# The simplified Tamm–Dancoff matrix and its charge-transfer limit

**Problem.** Start from the linear response of a global hybrid functional.

(a) Obtain the Tamm–Dancoff matrix for singlets and triplets.

(b) Reduce it with Löwdin monopoles to the matrix of the simplified Tamm–Dancoff approximation (sTDA).

(c) Find the on-site and long-range limits of the damped kernel that replaces Fock exchange.

(d) Isolate the charge-transfer block for a disjoint donor and acceptor.

(e) Find the long-range behaviour of its eigenvalues in sTDA and in the parent hybrid.

(f) Evaluate both for a π model of the benzene dimer.

## Premises and conventions

Hartree atomic units are used. The spatial orbitals $\varphi_p$ are real and orthonormal, with energies $\varepsilon_p$. The indices $i,j$ label occupied orbitals, $a,b$ virtual orbitals and $p,q,u,v$ orbitals of either kind. Spins are $\sigma,\tau$, atom-centred basis functions are labelled $\mu,\nu$, and atoms $M,N$. We write $\Delta_{ia}=\varepsilon_a-\varepsilon_i$ and

$$
(pq|uv)=\iint\frac{\varphi_p(\mathbf r)\varphi_q(\mathbf r)\,\varphi_u(\mathbf r')\varphi_v(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d\mathbf r\,d\mathbf r' .
$$

The symbol $(pq|f|uv)$ denotes the same integral with a kernel $f$ in place of the Coulomb interaction.

**P1. Parent functional.** The reference is the closed-shell ground state of a global hybrid with a fraction $0<a_x\le1$ of Fock exchange. The remaining exchange and correlation are semilocal and are treated adiabatically. Their second functional derivative with respect to the spin densities is $f_{\sigma\tau}$.

**P2. Tamm–Dancoff approximation.** The de-excitation amplitudes are set to zero. The configurations are all pairs $ia$ formed from a chosen set of occupied and a chosen set of virtual orbitals.

**P3. Simplification.** The orbitals and orbital energies of the parent are kept, and the term with $f_{\sigma\tau}$ is dropped. Products of two different Löwdin functions are dropped from the two-electron integrals. The remaining integrals are replaced by functions of the interatomic distance $r$:

$$
\gamma^K(r;\eta)=\left(r^{\alpha}+\eta^{-\alpha}\right)^{-1/\alpha},\qquad
\gamma^J(r;\eta)=\left(r^{\beta}+(a_x\eta)^{-\beta}\right)^{-1/\beta}. \tag{1}
$$

The kernel $\gamma^K$ serves for $(ia|jb)$, and $\gamma^J$ serves for the whole product $a_x(ij|ab)$. The exponents $\alpha$ and $\beta$ are positive parameters. Each atom has a hardness $\eta_M>0$, which stands for its on-site repulsion. The symbols $\gamma^K_{MN}$ and $\gamma^J_{MN}$ mean (1) at the distance of atoms $M$ and $N$, with $\eta=(\eta_M+\eta_N)/2$. These replacements define sTDA.

**P4. Disjoint fragments, used from part (d) on.** The system consists of two closed-shell fragments, a donor 1 and an acceptor 2. The atoms of each fragment lie in a sphere, and its basis functions vanish outside that sphere. The two radii add up to $d$, and the centres are a distance $R>d$ apart. Each orbital is built from the basis functions of one fragment. As $R$ grows, $d$, $a_x$, $\beta$ and the hardnesses stay fixed.

## (a) The Tamm–Dancoff matrix of the parent

In the basis of the ground-state orbitals, the density matrix of each spin obeys

$$
\mathrm i\,\dot{\mathbf P}_\sigma=[\mathbf F_\sigma,\mathbf P_\sigma].
$$

In the ground state $F^0_{pq}=\varepsilon_p\delta_{pq}$ and $P^0_{pq}=n_p\delta_{pq}$, with $n_i=1$ and $n_a=0$. Put $\mathbf P=\mathbf P^0+\delta\mathbf P$. To first order, the idempotency $\mathbf P^2=\mathbf P$ gives $(1-n_p-n_q)\,\delta P_{pq}=0$, so the occupied–occupied and virtual–virtual blocks of $\delta\mathbf P$ vanish.

The linearised equation of motion is $\mathrm i\,\delta\dot{\mathbf P}=[\mathbf F^0,\delta\mathbf P]+[\delta\mathbf F,\mathbf P^0]$. Its $ai$ element reads

$$
\mathrm i\,\delta\dot P_{ai\sigma}=\Delta_{ia}\,\delta P_{ai\sigma}+(n_i-n_a)\,\delta F_{ai\sigma},\qquad n_i-n_a=1. \tag{2}
$$

The Fock matrix changes through the Hartree potential, the semilocal potential and the exchange operator. The first two respond to the density change $\sum_{uv}\delta P_{uv\tau}\varphi_u(\mathbf r)\varphi_v(\mathbf r)$ of either spin. The exchange operator has the integral kernel $-a_x\sum_{uv}P_{uv\sigma}\varphi_u(\mathbf r)\varphi_v(\mathbf r')/|\mathbf r-\mathbf r'|$ and acts within one spin. Taking matrix elements gives

$$
\delta F_{pq\sigma}=\sum_{uv\tau}\Big[(pq|uv)+(pq|f_{\sigma\tau}|uv)-a_x\delta_{\sigma\tau}(pu|vq)\Big]\delta P_{uv\tau}. \tag{3}
$$

Excitation energies $\omega$ are the frequencies of the free oscillations of (2). In the part of $\delta\mathbf P$ proportional to $e^{-\mathrm i\omega t}$, call the amplitude of the $bj$ element $X_{jb\tau}$ and that of the $jb$ element $Y_{jb\tau}$. By P2, $Y=0$. Insert (3) into (2) with $p=a$, $q=i$, $u=b$, $v=j$. For real orbitals $(ai|bj)=(ia|jb)$ and $(ab|ji)=(ij|ab)$, so

$$
\omega X_{ia\sigma}=\Delta_{ia}X_{ia\sigma}+\sum_{jb\tau}\Big[(ia|jb)+(ia|f_{\sigma\tau}|jb)-a_x\delta_{\sigma\tau}(ij|ab)\Big]X_{jb\tau}.
$$

For a closed shell this equation is unchanged when the two spins are interchanged. Its solutions can therefore be chosen with $X_{ia\uparrow}=X_{ia\downarrow}$ (singlets) or $X_{ia\uparrow}=-X_{ia\downarrow}$ (triplets). The sum over $\tau$ doubles the Hartree term for a singlet and cancels it for a triplet. The exchange term occurs once in both cases. Hence $\mathbf A^{\rm hyb}\mathbf X=\omega\mathbf X$ with

$$
A^{\rm hyb}_{ia,jb}=\Delta_{ia}\delta_{ij}\delta_{ab}+s\,(ia|jb)+(ia|f_\pm|jb)-a_x(ij|ab). \tag{4}
$$

Here $f_\pm=f_{\uparrow\uparrow}\pm f_{\uparrow\downarrow}$. Singlets have $s=2$ and the upper sign; triplets have $s=0$ and the lower sign.

## (b) Löwdin monopoles and the sTDA matrix

Expand $\varphi_p=\sum_\mu C_{\mu p}\chi_\mu$ in linearly independent basis functions with overlap matrix $\mathbf S$. Orthonormality means $\mathbf C^{\mathsf T}\mathbf S\mathbf C=\mathbf 1$. The Löwdin functions $\tilde\chi_\mu=\sum_\nu\chi_\nu(\mathbf S^{-1/2})_{\nu\mu}$ are orthonormal, and each is assigned to the atom of $\chi_\mu$. In terms of them,

$$
\varphi_p=\sum_\mu\tilde C_{\mu p}\tilde\chi_\mu,\qquad
\tilde{\mathbf C}=\mathbf S^{1/2}\mathbf C,\qquad
\tilde{\mathbf C}^{\mathsf T}\tilde{\mathbf C}=\mathbf 1. \tag{5}
$$

Define the monopole of the product $\varphi_p\varphi_q$ on atom $M$ by

$$
Q^M_{pq}=\sum_{\mu\in M}\tilde C_{\mu p}\tilde C_{\mu q}. \tag{6}
$$

Summing over atoms and using (5) gives the sum rule

$$
\sum_M Q^M_{pq}=\delta_{pq}. \tag{7}
$$

Thus the monopoles of an orbital density add up to one, and those of a transition density add up to zero.

Dropping the products $\tilde\chi_\mu\tilde\chi_\nu$ with $\mu\ne\nu$, as P3 prescribes, leaves

$$
(pq|uv)\to\sum_{\mu\nu}\tilde C_{\mu p}\tilde C_{\mu q}\,(\mu\mu|\nu\nu)\,\tilde C_{\nu u}\tilde C_{\nu v},
$$

where $(\mu\mu|\nu\nu)$ is taken over Löwdin functions. P3 gives this integral one common value for all $\mu$ on $M$ and all $\nu$ on $N$. The sums within each atom then produce the monopoles (6):

$$
(ia|jb)\to\sum_{MN}Q^M_{ia}\gamma^K_{MN}Q^N_{jb},\qquad
a_x(ij|ab)\to\sum_{MN}Q^M_{ij}\gamma^J_{MN}Q^N_{ab}.
$$

Substituting in (4) and omitting $f_\pm$ gives the sTDA matrix:

$$
\boxed{A_{ia,jb}=\Delta_{ia}\delta_{ij}\delta_{ab}+\sum_{MN}\Big(s\,Q^M_{ia}\gamma^K_{MN}Q^N_{jb}-Q^M_{ij}\gamma^J_{MN}Q^N_{ab}\Big)} \tag{8}
$$

As before, $s=2$ for singlets and $s=0$ for triplets. The last term has no prefactor $a_x$, because $a_x$ stands inside $\gamma^J$. Since $Q^M_{pq}=Q^M_{qp}$ and both kernels are symmetric in $M$ and $N$, the matrix is real and symmetric.

Suppose that the sets chosen in P2 contain each degenerate shell either whole or not at all. The spectrum of (8) then does not depend on the choice of orbitals within these shells. To see this, let orthogonal matrices $\mathbf U$ and $\mathbf V$ mix occupied and virtual orbitals, respectively, within the included shells. The monopoles are bilinear in the coefficients, so their occupied, virtual and mixed blocks become $\mathbf U^{\mathsf T}\mathbf Q^M\mathbf U$, $\mathbf V^{\mathsf T}\mathbf Q^M\mathbf V$ and $\mathbf U^{\mathsf T}\mathbf Q^M\mathbf V$. The diagonal term is unchanged. Therefore $\mathbf A$ becomes $(\mathbf U\otimes\mathbf V)^{\mathsf T}\mathbf A(\mathbf U\otimes\mathbf V)$, which has the same eigenvalues. For two disjoint fragments with equal orbital energies and such a choice of sets, the fragment orbitals and the normalised sums and differences of corresponding orbitals thus give the same excitation energies.

## (c) Limits of the damped kernel

The bracket in the definition of $\gamma^J$ increases with $r$ and decreases with $\eta$, and it is raised to a negative power. So $\gamma^J$ decreases with $r$ and increases with $\eta$. Omitting either positive term of the bracket gives $\gamma^J<1/r$ and $\gamma^J<a_x\eta$ for $r>0$.

**On-site limit.** Setting $r=0$ in (1) gives

$$
\boxed{\gamma^J_{MM}=a_x\eta_M,\qquad\gamma^K_{MM}=\eta_M} \tag{9}
$$

Suppose that the Löwdin coefficients of $i$ and $a$ are confined to one atom $M$. Then (7) gives $Q^M_{ii}=Q^M_{aa}=1$ and $Q^M_{ia}=0$, so $A_{ia,ia}=\Delta_{ia}-a_x\eta_M$. The attraction equals the parent's term $-a_x(ii|aa)$ with the on-site repulsion $\eta_M$ put for the integral.

**Long range.** Taking $r^\beta$ out of the bracket gives

$$
r\gamma^J=(1+y)^{-1/\beta},\qquad y=(a_x\eta r)^{-\beta}. \tag{10}
$$

For $a_x>0$ and $\beta>0$, $y$ tends to zero as $r\to\infty$. The function $(1+y)^{-1/\beta}$ is convex, so it lies above its tangent $1-y/\beta$ at $y=0$. Hence

$$
\frac1r-\frac{1}{\beta\,(a_x\eta)^\beta\,r^{1+\beta}}\le\gamma^J<\frac1r, \tag{11}
$$

and the left side consists of the first two terms of the expansion in $y$. The leading term does not contain $a_x$.

The value of $a_x$ sets the distance at which this limit is approached. Solving $r\gamma^J=\lambda$ for $0<\lambda<1$ with (10) gives $y=\lambda^{-\beta}-1$, that is

$$
r_\lambda=\frac{1}{a_x\eta}\left(\lambda^{-\beta}-1\right)^{-1/\beta}. \tag{12}
$$

This distance diverges as $a_x\to0$ at fixed $\beta$. At any fixed $r$, the bound $\gamma^J<a_x\eta$ forces $\gamma^J\to0$ as $a_x\to0$. The limits $r\to\infty$ and $a_x\to0$ of $r\gamma^J$ therefore do not commute, and the premise $a_x>0$ is needed.

For $a_x<1$, put $\lambda=a_x$ in (12). Since $r\gamma^J$ increases with $r$, the kernel $\gamma^J$ exceeds the scaled Coulomb interaction $a_x/r$ at all distances beyond

$$
r_\times=\frac1\eta\left(1-a_x^{\beta}\right)^{-1/\beta}. \tag{13}
$$

## (d) The charge-transfer block

By P4, basis functions of different fragments do not overlap. So $\mathbf S$ is block diagonal, and so is $\mathbf S^{1/2}$. The Löwdin coefficients of an orbital then vanish on the other fragment. If $p$ and $q$ belong to different fragments, every term of (6) contains a zero factor, and $Q^M_{pq}=0$ on every atom.

Take a charge-transfer configuration, with $i$ on fragment 1 and $a$ on fragment 2, and examine its row of (8).

1. All $Q^M_{ia}$ vanish, so the term with $\gamma^K$ is zero for every $jb$.
2. The term with $\gamma^J$ vanishes unless $j$ is on the fragment of $i$ and $b$ is on the fragment of $a$.

The configurations $1\to2$ therefore couple neither to local excitations nor to the configurations $2\to1$. They form a block of their own:

$$
\mathbf A_{\rm CT}=\boldsymbol\Delta-\mathbf W,\qquad
W_{ia,jb}=\sum_{M\in1}\sum_{N\in2}Q^M_{ij}\gamma^J_{MN}Q^N_{ab}. \tag{14}
$$

Here $\boldsymbol\Delta$ is the diagonal matrix of the $\Delta_{ia}$.

In the parent, the product $\varphi_i\varphi_a$ vanishes everywhere, which removes $(ia|jb)$ and $(ia|f_\pm|jb)$ from (4). The integral $(ij|ab)$ obeys the same selection rule as in step 2. The parent thus has a block of the same form, with $W^{\rm hyb}_{ia,jb}=a_x(ij|ab)$.

Neither block contains $s$ or $f_\pm$, so singlet and triplet charge-transfer levels coincide in both methods. Their transition dipoles, which are built from $\int\varphi_i\,\mathbf r\,\varphi_a\,d\mathbf r$, vanish as well.

## (e) The long-range limit

The block may contain degenerate configurations, so we bound its eigenvalues and not merely its diagonal elements. For a real normalised vector $\mathbf X$ in the block, define the amplitude for a hole in Löwdin function $\mu$ and an electron in Löwdin function $\nu$:

$$
\Psi_{\mu\nu}=\sum_{ia}X_{ia}\tilde C_{\mu i}\tilde C_{\nu a}.
$$

By (5), $\sum_{\mu\nu}\Psi_{\mu\nu}^2=\sum_{ia}X_{ia}^2=1$. Inserting (6) in (14) and carrying out the orbital sums gives

$$
\mathbf X^{\mathsf T}\mathbf W\mathbf X=\sum_{M\in1}\sum_{N\in2}\gamma^J_{MN}\sum_{\mu\in M}\sum_{\nu\in N}\Psi_{\mu\nu}^2. \tag{15}
$$

This is a mean of the $\gamma^J_{MN}$ with non-negative weights that add up to one. Every eigenvalue of $\mathbf W$ therefore lies between the smallest and the largest $\gamma^J_{MN}$ connecting the fragments.

The distances between the fragments lie between $R-d$ and $R+d$. Let $\eta_0$ be the smallest atomic hardness. By the monotonic behaviour found in (c), the eigenvalues of $\mathbf W$ lie between $\gamma^J(R+d;\eta_0)$ and $1/(R-d)$.

Order the eigenvalues $\omega_k$ of $\mathbf A_{\rm CT}$ and the diagonal elements $\Delta_k$ of $\boldsymbol\Delta$ by size, both at the same $R$. Weyl's inequality for real symmetric matrices states that adding a matrix shifts the $k$th ordered eigenvalue by an amount between the lowest and highest eigenvalues of the added matrix. Applied to $-\mathbf W$, it gives

$$
\gamma^J(R+d;\eta_0)\le\Delta_k-\omega_k\le\frac1{R-d}.
$$

Multiply by $R$ and use (11). Both outer expressions tend to one, so $R(\Delta_k-\omega_k)\to1$. With $1/(R\pm d)=1/R+O(R^{-2})$, the same bounds give

$$
\boxed{\omega_k^{\rm sTDA}=\Delta_k-\frac1R+O(R^{-2})+O(R^{-1-\beta})\quad\text{for every }a_x>0} \tag{16}
$$

For the parent, use the normalised function $\Psi(\mathbf r,\mathbf r')=\sum_{ia}X_{ia}\varphi_i(\mathbf r)\varphi_a(\mathbf r')$. Then

$$
\mathbf X^{\mathsf T}\mathbf W^{\rm hyb}\mathbf X=a_x\iint\frac{\Psi(\mathbf r,\mathbf r')^2}{|\mathbf r-\mathbf r'|}\,d\mathbf r\,d\mathbf r'.
$$

Wherever $\Psi$ is non-zero, $|\mathbf r-\mathbf r'|$ lies between $R-d$ and $R+d$. Weyl's inequality now gives $a_x/(R+d)\le\Delta_k-\omega_k\le a_x/(R-d)$, and therefore

$$
\boxed{\omega_k^{\rm hyb}=\Delta_k-\frac{a_x}{R}+O(R^{-2})} \tag{17}
$$

For a single donor orbital and a single acceptor orbital, $\Delta_k=\varepsilon_a-\varepsilon_i$. Equation (16) rests on P1–P4, and (17) on P1, P2 and P4.

Thus sTDA gives the full Coulomb attraction of a unit positive and a unit negative charge, whereas the parent gives the fraction $a_x$ of it. The reason is that the parent scales the interaction by $a_x$ at every distance, while $\gamma^J$ passes from $a_x\eta$ on site to $1/r$ far away. The difference between (16) and (17) tends to zero as $R\to\infty$. The simplification therefore leaves the energy at infinite separation where the parent's orbital energies put it.

## (f) Illustration: a π model of the benzene dimer

**Model.** Two regular hexagons are stacked face to face and eclipsed, with their planes a distance $R$ apart. Each vertex $m=0,\dots,5$, at the angle $\theta_m=\pi m/3$, carries one point-like orthonormal π function, so $\tilde{\mathbf C}=\mathbf C$. Neighbours within a ring are coupled by the matrix element $-h$. There is no overlap or hopping between the rings, and each ring lies in a sphere of radius equal to its side length $\ell$, so P4 holds with $d=2\ell$ for $R>2\ell$. The ring energies stand for the parent's orbital energies and are taken to be independent of $R$.

The assumed parameters are a side length $\ell$ = 1.4 Å, a hopping $h$ = 3.5 eV, a hardness $\eta$ = 11 eV, a fraction $a_x$ = 0.25, and exponents $\beta$ = 1 and $\alpha$ = 2. All numbers below are results of this model. In these units the atomic-unit energy $1/R$ is 14.40 eV Å divided by $R$.

**Orbitals and monopoles.** The ring orbitals are proportional to $\cos k\theta_m$ and $\sin k\theta_m$, with energies $-2h\cos(\pi k/3)$ for $k=0,1,2,3$. Six electrons fill $k=0$ and the pair $k=1$. Choose as active orbitals the highest occupied pair and the lowest virtual pair:

$$
\frac{1}{\sqrt3}(\cos\theta_m,\ \sin\theta_m),\qquad\frac{1}{\sqrt3}(\cos2\theta_m,\ \sin2\theta_m).
$$

The four configurations $1\to2$ all have $\Delta=2h$ = 7.0 eV.

On the vertices, $\cos4\theta_m=\cos2\theta_m$ and $\sin4\theta_m=-\sin2\theta_m$. With the double-angle formulas and the Pauli matrices $\boldsymbol\sigma_x$ and $\boldsymbol\sigma_z$, the monopoles (6) form the $2\times2$ matrices

$$
\mathbf Q^m_{\rm occ}=\tfrac16\left(\mathbf 1+\boldsymbol\sigma_z\cos2\theta_m+\boldsymbol\sigma_x\sin2\theta_m\right),
$$

$$
\mathbf Q^n_{\rm vir}=\tfrac16\left(\mathbf 1+\boldsymbol\sigma_z\cos2\theta_n-\boldsymbol\sigma_x\sin2\theta_n\right).
$$

**The block.** Vertices on different rings whose labels differ by $n$ are a distance $r_n=\sqrt{R^2+4\ell^2\sin^2(\pi n/6)}$ apart. Write $g_n=\gamma^J(r_n;\eta)$. Since $g_n$ is even in $n$ and has period six,

$$
\sum_n g_{n-m}e^{\mathrm ik\theta_n}=6G_k\,e^{\mathrm ik\theta_m},\qquad G_k=\frac16\sum_n g_n\cos k\theta_n.
$$

The two coefficients needed are

$$
G_0=\tfrac16(g_0+2g_1+2g_2+g_3),\qquad G_2=\tfrac16(g_0-g_1-g_2+g_3). \tag{18}
$$

Over the six vertices, $\cos^22\theta_m$ and $\sin^22\theta_m$ each sum to 3, while $\cos2\theta_m$, $\sin2\theta_m$ and their product sum to zero. Equation (14) becomes

$$
\mathbf W=\sum_{mn}g_{n-m}\,\mathbf Q^m_{\rm occ}\otimes\mathbf Q^n_{\rm vir}
=G_0\,\mathbf 1+\tfrac12G_2\left(\boldsymbol\sigma_z\otimes\boldsymbol\sigma_z-\boldsymbol\sigma_x\otimes\boldsymbol\sigma_x\right).
$$

The two Pauli products commute, and each of the four combinations of their eigenvalues $\pm1$ occurs once. Their difference has the eigenvalues $2,0,0,-2$, so

$$
\omega=2h-G_0-G_2,\qquad 2h-G_0\ \text{(twice)},\qquad 2h-G_0+G_2. \tag{19}
$$

The mean level is $\bar\omega=2h-G_0$. For point-like functions the parent obeys the same equations with $g_n=a_x/r_n$.

**Numbers.** At $R$ = 4 Å the sTDA kernel has the values $g_0$ = 1.5590 eV, $g_1$ = 1.5199 eV, $g_2$ = 1.4525 eV and $g_3$ = 1.4231 eV. Equation (18) gives $G_0$ = 1.4878 eV and $G_2$ = 1.62 meV. The eigenvalues $G_0$ and $G_0\pm G_2$ of $\mathbf W$ lie between $g_3$ and $g_0$, as (15) requires.

The levels (19) are 5.5106 eV, 5.5122 eV (twice) and 5.5138 eV. By mirror symmetry the block $2\to1$ has the same four levels. Diagonalising the whole $16\times16$ matrix (8) in the sums and differences of the ring orbitals reproduces these eight levels for both singlets and triplets, in agreement with (b) and (d).

The table gives the mean level and the coefficient $R(\Delta-\bar\omega)=RG_0$, the latter in atomic units.

| $R$ (Å) | $\bar\omega$, sTDA (eV) | $\bar\omega$, parent (eV) | $RG_0$, sTDA | $RG_0$, parent |
|---|---|---|---|---|
| 4 | 5.512 | 6.187 | 0.413 | 0.226 |
| 10 | 6.067 | 6.647 | 0.648 | 0.245 |
| 25 | 6.525 | 6.856 | 0.825 | 0.249 |
| 100 | 6.863 | 6.964 | 0.950 | 0.250 |
| 1000 | 6.986 | 6.996 | 0.995 | 0.250 |

The on-site value (9) is $a_x\eta$ = 2.75 eV. The crossing distance (13) is $r_\times$ = 1.75 Å, which is shorter than every distance between the rings in the table. Each $g_n$ of sTDA therefore exceeds that of the parent, and the sTDA level lies lower in every row. By (12), the kernel reaches the fraction $\lambda$ = 0.9 of the full Coulomb interaction at $r_\lambda$ = 47.1 Å.

As the rings separate, both mean levels rise towards the same gap of 7.0 eV. The coefficient of $-1/R$ tends to 1 in sTDA and to $a_x$ = 0.25 in the parent hybrid, as (16) and (17) require.

The sTDA level stays below that of the parent as both rise towards the gap, and it comes close to the asymptote $\Delta-1/R$ of (16) only at separations of tens of ångströms. The curves show the mean level $\bar\omega=2h-G_0$ against $R$ on a logarithmic axis, for $a_x$ = 0.25, $\beta$ = 1, $\eta$ = 11 eV, $\ell$ = 1.4 Å and $h$ = 3.5 eV. At short distances the damping in $\gamma^J$ keeps the sTDA attraction well below $1/R$, so its level lies nearer to the parent's than to its own asymptote.

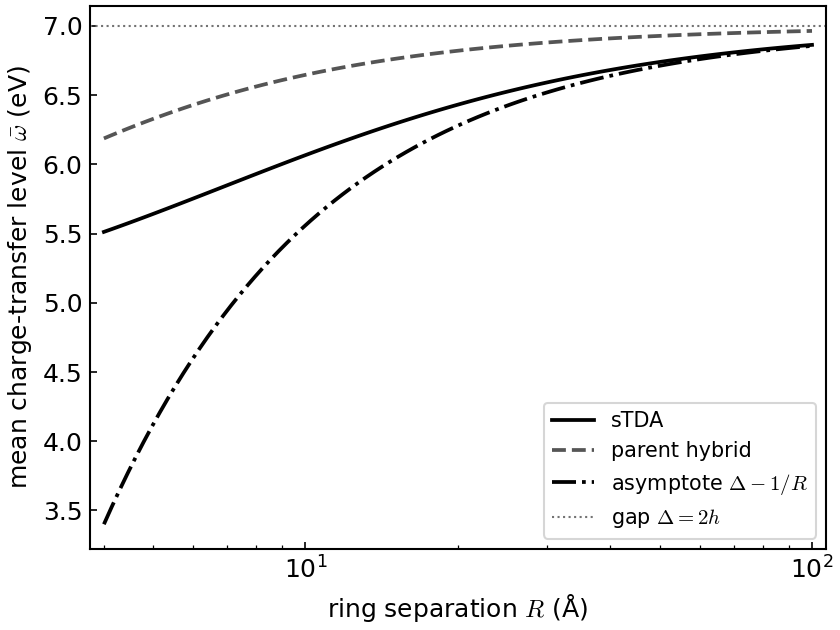

